Dear colleague,

The quartic-scaling formula for the opposite-spin energy of second-order Møller–Plesset theory (MP2) assumes that a finite sum of exponentials can stand in for the reciprocal of an orbital-energy denominator. I will drop that assumption for a logarithmic grid, derive the first correction and bound what is left. You will then have the size of the correction for a model of the process gas C₄F₈ in the cc-pVDZ basis, and a way to obtain it from two runs.

## Where the assumption enters

Take a closed-shell Hartree–Fock reference with real canonical orbitals. The indices $i,j$ run over the $o$ correlated occupied spatial orbitals, and $a,b$ over the $v$ virtual ones. With orbital energies $\varepsilon$, write $\Delta_{ia}=\varepsilon_a-\varepsilon_i$, and suppose that every $\Delta_{ia}$ is positive. Let $(ia|jb)$ be the Coulomb integral between the orbital products $\psi_i\psi_a$ and $\psi_j\psi_b$. The second-order energy of the electron pairs with opposite spins is

$$E_{\rm OS}=-\sum_{iajb}\frac{(ia|jb)^2}{D},\qquad D=\Delta_{ia}+\Delta_{jb}. \tag{1}$$

Scaled opposite-spin MP2 (SOS-MP2) takes a fixed multiple of $E_{\rm OS}$ as the correlation energy. That factor multiplies every absolute error below and cancels from every relative one.

I take the integrals in fitted form, $(ia|jb)=\sum_P B_{ia}^PB_{jb}^P$, with $N_{\rm aux}$ auxiliary functions. Throughout, $E_{\rm OS}$ means (1) with these fitted integrals.

The denominator couples the pair $ia$ to the pair $jb$. Because $D>0$, it can be written as

$$\frac1D=\int_0^\infty e^{-Dt}\,dt=\int_0^\infty e^{-\Delta_{ia}t}\,e^{-\Delta_{jb}t}\,dt ,$$

where $t$ is an inverse energy. The squared integral is $\sum_{PQ}B_{ia}^PB_{ia}^Q\,B_{jb}^PB_{jb}^Q$, so at each $t$ the sums over $ia$ and over $jb$ separate and are equal:

$$E_{\rm OS}=-\int_0^\infty\sum_{PQ}M_{PQ}(t)^2\,dt,\qquad M_{PQ}(t)=\sum_{ia}B_{ia}^PB_{ia}^Q\,e^{-\Delta_{ia}t}. \tag{2}$$

The assumption enters when this integral is replaced by a sum over $n_g$ nodes $t_g>0$ with weights $w_g$:

$$\tilde E=-\sum_g w_g\sum_{PQ}M_{PQ}(t_g)^2. \tag{3}$$

Building the matrices takes $n_g\,o\,v\,N_{\rm aux}^2$ multiply-and-add steps to leading order. If $o$, $v$ and $N_{\rm aux}$ each grow in proportion to the number of atoms while $n_g$ stays fixed, the cost grows as the fourth power of the size.

To identify $\tilde E$ with $E_{\rm OS}$ term by term is to assume that

$$\rho(D)=D\sum_g w_g\,e^{-Dt_g}-1$$

vanishes at every denominator. No finite grid makes it vanish on a whole interval: $\rho$ is analytic, so it would then vanish for all $D>0$, whereas it tends to $-1$ as $D\to\infty$.

Undoing the factorisation in (3) shows that each term of (1) has been multiplied by $1+\rho(D)$. Hence

$$\tilde E-E_{\rm OS}=E_{\rm OS}\,\langle\rho\rangle , \tag{4}$$

where the average gives each term the weight $(ia|jb)^2/(D\,|E_{\rm OS}|)$. These weights are non-negative and add up to one. A bound on $|\rho|$ over the window $D_{\min}\le D\le D_{\max}$ that holds the denominators is therefore a bound on the relative error of the energy, whatever the integrals are.

## The first correction

Substitute $t=t_0e^s$ in the Laplace integral and apply the trapezoidal rule with step $h$ in $s$. This gives

$$t_g=t_0\,e^{gh},\qquad w_g=h\,t_g .$$

I first let $g$ run over all integers and treat the two ends afterwards. With $x=\ln(Dt_0)$ and $f(u)=\exp(u-e^u)$, the error $\rho_\infty$ of this infinite grid obeys

$$1+\rho_\infty=h\sum_{g=-\infty}^{\infty}f(x+gh).$$

The function $f$ is smooth, and it and its derivatives decay at least exponentially in both directions, so the Poisson summation formula applies. The substitution $z=e^u$ gives its Fourier transform,

$$\int_{-\infty}^{\infty}f(u)\,e^{-i\nu u}\,du=\int_0^\infty z^{-i\nu}e^{-z}\,dz=\Gamma(1-i\nu),$$

where $i$ outside an orbital label is the imaginary unit. With $\omega=2\pi/h$, Poisson's formula reads

$$1+\rho_\infty=\sum_{k=-\infty}^{\infty}\Gamma(1-ik\omega)\,e^{ik\omega x}.$$

The term $k=0$ equals one, and keeping it alone reproduces the assumption. The other terms come in complex-conjugate pairs. Using $|\Gamma(1+i\nu)|^2=\pi\nu/\sinh\pi\nu$, we get

$$\rho_\infty=\sum_{k\ge1}A_k\cos(k\omega x-\varphi_k),\qquad A_k=2\sqrt{\frac{\pi k\omega}{\sinh\pi k\omega}},$$

with $\varphi_k=\arg\Gamma(1+ik\omega)$. The first harmonic is

$$A_1\cos\theta,\qquad \theta=\omega\ln(Dt_0)-\varphi_1,\qquad A_1=\frac{4\pi}{\sqrt h}\,\frac{e^{-\pi^2/h}}{\sqrt{1-e^{-4\pi^2/h}}}. \tag{5}$$

It is a ripple in $\ln D$ with period $h$. Its amplitude is set by the step and contains no property of the molecule.

For positive $\alpha$ and $\beta$, $\sinh(\alpha+\beta)\ge e^\beta\sinh\alpha$. It follows that $A_{k+1}/A_k\le\eta$, where $\eta=\sqrt2\,e^{-\pi^2/h}$. For $\eta<1$ the higher harmonics together are then at most $A_1\eta/(1-\eta)$.

Inserting (5) in (4) gives the first correction:

$$\delta E_1=E_{\rm OS}\,A_1\langle\cos\theta\rangle=-2\int_0^\infty\cos\!\Big(\omega\ln\frac{t}{t_0}\Big)\sum_{PQ}M_{PQ}(t)^2\,dt. \tag{6}$$

The second form follows from $\int_0^\infty(t/t_0)^{-i\omega}e^{-Dt}\,dt=\Gamma(1-i\omega)(Dt_0)^{i\omega}/D$, whose real part is $A_1\cos\theta/(2D)$. The correction thus factorises through the same matrices as the energy. My sign convention is that $\delta E_1$ is contained in $\tilde E$, so you subtract it to approach $E_{\rm OS}$.

## The two ends of the grid

To make the grid finite, I keep the $n$ nodes $g=0,\dots,n-1$, merge all nodes with $g<0$ into one, and discard those with $g\ge n$. Then $n_g=n+1$.

The nodes with $g<0$ have moments that are geometric series:

$$\mu_l=\sum_{g<0}w_g\,t_g^{\,l}=\frac{h\,t_0^{\,l+1}}{e^{(l+1)h}-1}.$$

The merged node gets the weight $\mu_0$ and sits at the mean position $t_*=\mu_1/\mu_0=t_0/(e^h+1)$. Merging lowers $\rho$ by

$$L(D)=D\Big[\sum_{g<0}w_g\,e^{-Dt_g}-\mu_0\,e^{-Dt_*}\Big].$$

Expand each exponential about $t_*$ by Taylor's theorem. The constant terms cancel, the linear terms sum to zero, and the second derivative lies between $0$ and $D^2$. Therefore

$$0\le L\le\frac{D^3}{2}\Big(\mu_2-\frac{\mu_1^2}{\mu_0}\Big)=C\,(Dt_0)^3,\qquad C=\frac h2\left[\frac1{e^{3h}-1}-\frac{e^h-1}{(e^{2h}-1)^2}\right],$$

and the upper bound is also the leading term of $L$ for small $Dt_0$.

Discarding the nodes with $g\ge n$ lowers $\rho$ by $U(D)=h\sum_{g\ge n}Dt_g\,e^{-Dt_g}$. Put $y=D_{\min}t_0e^{nh}$ and require $y\ge1$. Since $ze^{-z}$ decreases for $z\ge1$, $U$ is largest at $D_{\min}$. There each term is at most $r=\exp[h-y(e^h-1)]$ times the one before, and $r<1$ because $e^h-1>h$. A geometric series gives $0\le U\le h\,y\,e^{-y}/(1-r)$.

The finite grid has $\rho=\rho_\infty-L-U$. With $\kappa=D_{\max}t_0$, the three bounds combine to

$$\big|\tilde E-E_{\rm OS}-\delta E_1\big|\le R\,|E_{\rm OS}|,\qquad R=\frac{A_1\eta}{1-\eta}+C\kappa^3+\frac{h\,y\,e^{-y}}{1-r}. \tag{7}$$

This holds for any real fitted integrals, provided that the denominators lie in the window with $D_{\min}>0$, that $\eta<1$ and that $y\ge1$. Under the same premises the whole relative error is at most $A_1+R$.

## The size of the correction

I take the orbital counts from the formula C₄F₈ and the basis, and assume the rest, so the energies below belong to the model. The cc-pVDZ basis puts three s shells, two p shells and one spherical d shell on each carbon and fluorine atom, which makes 168 functions in all. The electrons fill 48 orbitals. Leaving one 1s orbital per atom uncorrelated gives $o$ = 36 and $v$ = 120.

I assume a gap of 15 eV between the highest occupied and the lowest virtual level. Within each set I assume equally spaced levels, with spacing $d$ = 1 eV. The denominators then run from $D_{\min}$ = 30 eV to $D_{\max}$ = 338 eV. I also assume that all integrals $(ia|jb)$ have one value $K$, fixed by an assumed $|E_{\rm OS}|$ of 40 eV; this gives $K$ = 18.9 meV.

In this model the number of terms of (1) with $D=D_{\min}+md$ is the coefficient of $z^m$ in $[(1-z^o)(1-z^v)/(1-z)^2]^2$. These counts give $E_{\rm OS}$ and the averages without any grid. For the factorised route, a single auxiliary function with $B_{ia}=\sqrt K$ represents the integrals, and summing the two geometric series in (2) gives

$$M(t)=K\,e^{-(D_{\min}+D_{\max})t/4}\;\frac{\sinh(o\,d\,t/2)\,\sinh(v\,d\,t/2)}{\sinh^2(d\,t/2)} .$$

For the grid I choose $\kappa$ = 0.1 and the smallest $n$ for which $y$ reaches 20. The table compares the first correction (6) with the full error, obtained by evaluating (3) and subtracting (1).

| $h$ | $n_g$ | $A_1$ | $R$ | $\delta E_1$ (meV) | $\tilde E-E_{\rm OS}$ (meV) |
|---|---|---|---|---|---|
| 1.5 | 7 | 0.0142 | 2.93 × 10⁻⁵ | 171 | 171 |
| 1 | 9 | 6.50 × 10⁻⁴ | 5.20 × 10⁻⁶ | −2.48 | −2.44 |
| 0.5 | 17 | 4.75 × 10⁻⁸ | 1.69 × 10⁻⁵ | 4.84 × 10⁻⁶ | 0.104 |

In the first two rows the first correction accounts for the full error to within 5 per cent. In the last row it is less than a tenth of the full error, and the merged node has taken over: its leading term, $|E_{\rm OS}|\,C\langle(Dt_0)^3\rangle$, contributes 0.107 meV. To reduce that term you lower $t_0$. Each node added at the short end divides $C\kappa^3$ by $e^{3h}$ and leaves $y$ unchanged.

Take the middle row as the working grid. Its first correction is −2.48 meV, or 6.19 × 10⁻⁵ of $E_{\rm OS}$. The window spans 2.42 periods of the ripple, so terms of opposite sign partly cancel, and $\langle\cos\theta\rangle$ is 0.095. That cancellation depends on the assumed levels and integrals: weights concentrated at a crest of the ripple would give $\langle\cos\theta\rangle=1$. With the window and $|E_{\rm OS}|$ as the sole information, the error bar to use is $(A_1+R)|E_{\rm OS}|$ = 26.2 meV. Of this, 0.208 meV is the bound on everything beyond the first correction.

Between $D_{\min}$ and $D_{\max}$ the error $\rho(D)$ of the working grid lies on its first harmonic $A_1\cos\theta$, a ripple in $\ln D$ of amplitude 6.50 × 10⁻⁴ that changes sign several times. The figure shows both for $h$ = 1, $n_g$ = 9 and $\kappa$ = 0.1. Well outside the window $\rho$ falls below the ripple, on the left because of the discarded nodes and on the right because of the merged ones.

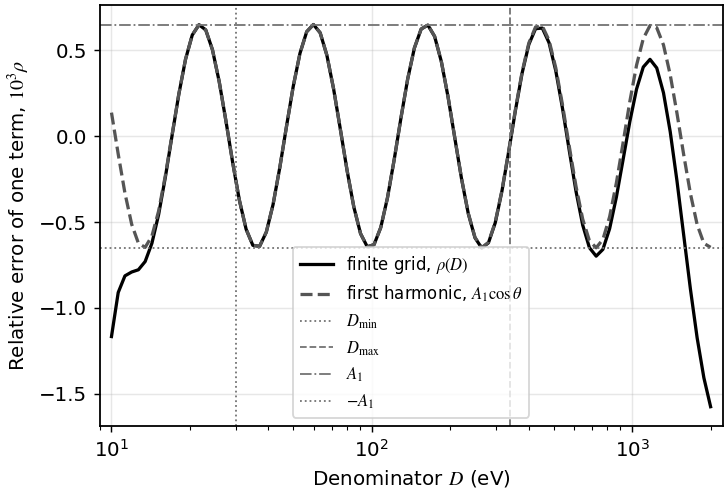

## Obtaining the correction from two runs

Repeat the calculation with $t_0$ replaced by $t_0e^{-h/2}$ and the same $n$. Call the result $\tilde E'$ and its remainder bound $R'$, which requires $ye^{-h/2}\ge1$. The shift changes $\theta$ by $-\omega h/2=-\pi$ at every denominator, so it reverses the sign of $\delta E_1$. By (7),

$$\frac{\tilde E-\tilde E'}{2}\approx\delta E_1,\qquad \frac{\tilde E+\tilde E'}{2}\approx E_{\rm OS},$$

each to within $\tfrac12(R+R')|E_{\rm OS}|$. You need no knowledge of the weights for this, and the cost is twice that of one run.

On the working grid the half difference is −2.46 meV. The mean of the two runs differs from $E_{\rm OS}$ by 0.0197 meV, inside the bound of 0.162 meV.

## The correction to a small energy difference

If you compare a measured energy difference with a calculated one, the change of the correction matters. Consider a change that multiplies every denominator by $\lambda$ while the integrals and the grid stay fixed. The energy becomes $E_{\rm OS}/\lambda$, the weights in (4) are unchanged, and $\theta$ advances by $\omega\ln\lambda$:

$$\delta E_1(\lambda)=\frac{E_{\rm OS}}{\lambda}\,A_1\big\langle\cos(\theta+\omega\ln\lambda)\big\rangle .$$

Differentiating at $\lambda=1$ gives the first correction relative to the slope of the energy:

$$\frac{d\,\delta E_1/d\lambda}{d(E_{\rm OS}/\lambda)/d\lambda}=A_1\langle\cos\theta+\omega\sin\theta\rangle .$$

Its magnitude is at most $A_1\sqrt{1+\omega^2}$. On the working grid this bound is 0.00414, which is 6.36 times the bound $A_1$ on the relative first correction of the energy. In the model the ratio itself is 6.45 × 10⁻⁴, and differentiating the full sum (3) gives a relative slope error of 6.46 × 10⁻⁴. In this model and on the working grid, the small energy difference produced by this change therefore carries a larger relative error than the energy from which it is taken.